Order–disorder line of a c(2×2) adlayer: limits and scaling

Model and dimensionless groups

H on Pd(100) is modelled as a lattice gas on a square lattice of equivalent sites, each empty or holding one H. Each site has z = 4 nearest neighbours, and an occupied neighbour pair costs w > 0. The c(2×2) phase fills one checkerboard sublattice preferentially. Write the sublattice coverages as θA = θ + m and θB = θ − m, with m ≥ 0. Every neighbour pair joins A to B, so the Bragg–Williams free energy per site is

f = (zw/2)(θ² − m²) + (kT/2)[s(θA) + s(θB)],
s(x) = x ln x + (1 − x) ln(1 − x).

Dividing by zw leaves two variables, θ and t = kT/(zw). Define u = θ(1 − θ) and L(x) = ln[x/(1 − x)].

The line

At m = 0, ∂²f/∂m² = kT/u − zw. It vanishes at

kTc = zw θ(1 − θ), or t = u.

A stationary state with m > 0 obeys

L(θA) − L(θB) = 2m/t. (1)

The even derivatives of s are positive, so the left side divided by m rises from 2/u as m grows. Thus one ordered solution exists for t < u, and it starts at m = 0: the ordering is continuous.

Phase separation is also excluded. With d = L(θA) − L(θB) and uᵢ = θᵢ(1 − θᵢ), (1) gives t = √(uA uB) sinh(d/2)/(d/2) > √(uA uB). This makes the Hessian of f in (θA, θB) positive definite. It is also positive definite in the disordered phase, where t > u. The minimised f(θ) has a continuous slope at the line, so it is convex.

Limits of the line

• Low temperature or strong repulsion, t → 0: order spans θ₋ < θ < 1 − θ₋, with θ₋ = [1 − √(1 − 4t)]/2 = t + t² + …
• Near half coverage: t = 1/4 − (θ − 1/2)². The maximum is kTmax = zw/4.
• Crossover: the dilute law t = θ meets the plateau t = 1/4 at θ = 1/4, where the full line gives t = 3/16.
• Weak repulsion: order at coverage θ requires w > kT/(zu).

The order–disorder line leaves the dilute law as coverage rises and bends over to the plateau, running below both limits where they cross at θ = 1/4. Plotted is t = kT/(zw) against θ up to half coverage, with the c(2×2) phase below the full line; in these variables no other parameter remains to be fixed.

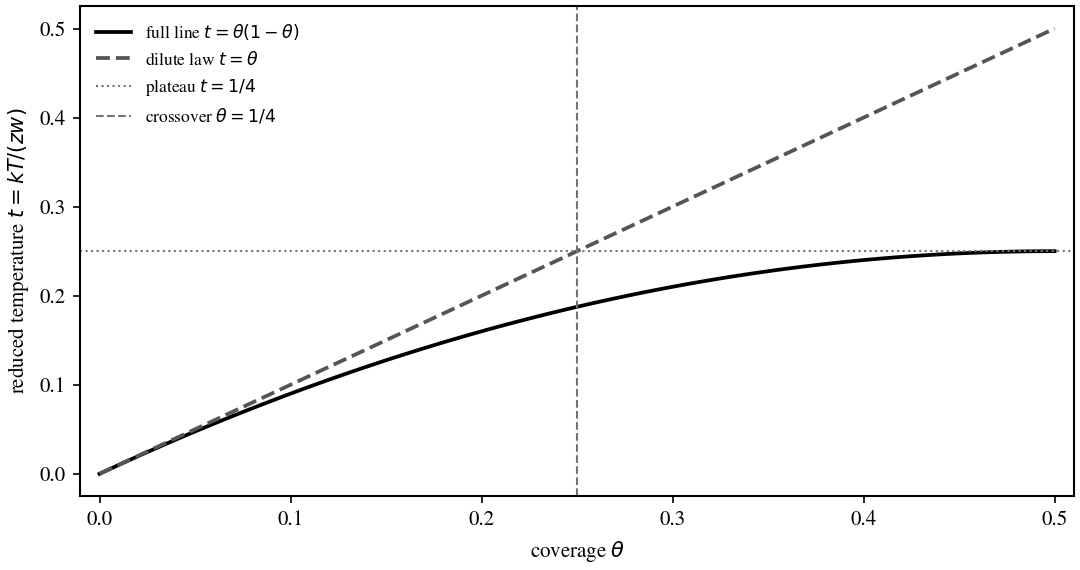

Limits of the order

• Just below Tc, let ε = 1 − T/Tc. Expanding (1) to order m³ gives m² = 3u²ε/(1 − 3u) to leading order. At θ = 1/2, m = ½√(3ε), which meets the saturation value ½ at T = 2Tmax/3.
• For t → 0 at fixed θ < 1/2, θA → 2θ and θB ≈ [2θ/(1 − 2θ)] exp(−2θ/t).
• Close to half coverage, let h = 1 − 2θ ≥ 0. For h ≪ t ≪ 1, (1) becomes θB(θB + h) ≈ exp(−1/t). Thermal defects give way to vacancies set by coverage near h = 2 exp(−1/(2t)). Exchanging particles and holes covers θ > 1/2.
• Above Tc, a small staggered field adding −Hm to f gives m = (Hu/kT)/(1 − u/t) = (Hu/kT)(1 + u/t + …). Interactions double the response at T = 2Tc.

Numbers for the model

Take an assumed w = 20 meV and T = 100 K.

Tmax: 232 K
Order-parameter crossover, 2Tmax/3: 155 K
t: 0.108
Ordered coverages: 0.123 to 0.877
Lower edge from t + t²: 0.119
Threshold w at θ = 1/2: 8.62 meV
θB at θ = 1/2, from (1): 0.0105
θB at θ = 1/2, from exp(−1/(2t)): 0.00964
Defect crossover, |θ − 1/2|: 0.00964

These temperatures and coverages follow from the assumed w and belong to the model.